A domain wall separates regions of opposite displacement in a classical model crystal at zero temperature. Its profile is close to $\tanh(x/\xi)$, and $a$ is the lattice spacing. Each cell has a double well with a central barrier of height $V_0$. Moving the flat wall rigidly by one spacing costs a lattice barrier that grows with the number of rows moved. A single cell with altered $V_0$ shifts the wall energy by at most the change in $V_0$. On each line, this largest shift equals the total lattice barrier.

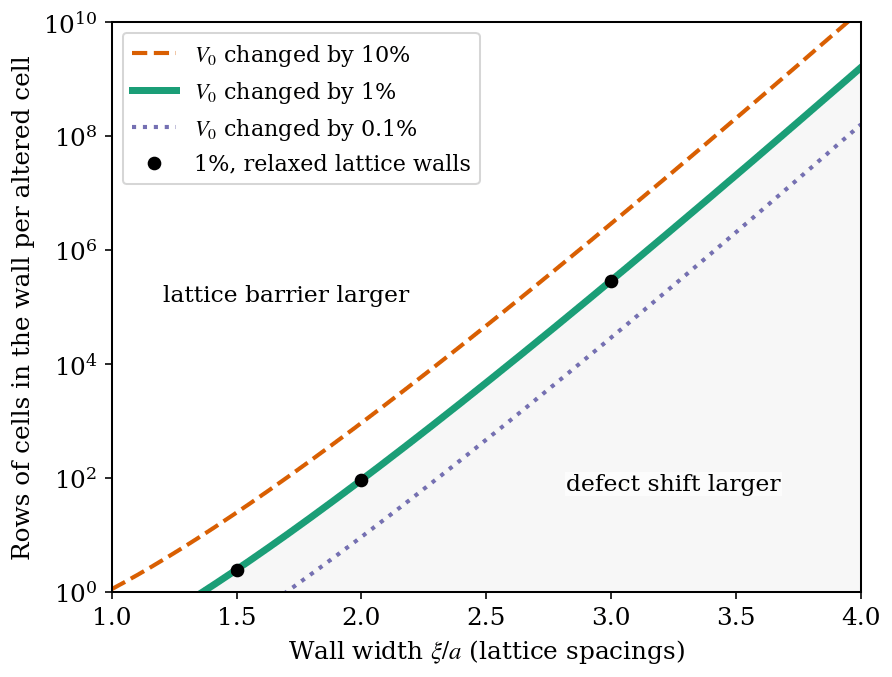

**Exercise.** A patch of wall has $10^4$ rows, one altered cell (1%) and $\xi/a=3$. You may make one change:

- **A:** reduce the alteration to 0.1%.
- **B:** narrow the wall to $\xi/a=2.5$ by deepening all wells, keeping the alteration at 1%.

1. Which change, if either, makes the lattice barrier the larger energy?
2. At fixed coupling and well positions, $V_0\propto\xi^{-2}$. By what factor does B change the lattice barrier per row?

**Solution.**

1. At a given width, the height of a line divided by the actual number of rows is the ratio of defect shift to lattice barrier. At $\xi/a=3$ the solid line stands near $3\times10^5$, so the defect shift initially wins by a factor of about 30.

   For A, use the dotted line, near $3\times10^4$. The defect shift still wins, by about 3.

   For B, return to the solid line. At 2.5 it is near $5\times10^3$, below the patch's $10^4$ rows. The lattice barrier now wins, by about 2. Only B works.

2. B does not weaken the defect: 1% of a deeper well is a larger energy, by $(3/2.5)^2=1.44$. Yet the line falls by a factor of about $3\times10^5/(5\times10^3)=60$. The barrier per row must therefore rise by $60\times1.44\approx90$.

Half a lattice spacing thus outweighs a tenfold weaker defect. This holds for rigid motion; real walls usually advance by nucleating steps, so the comparison does not predict a coercive field.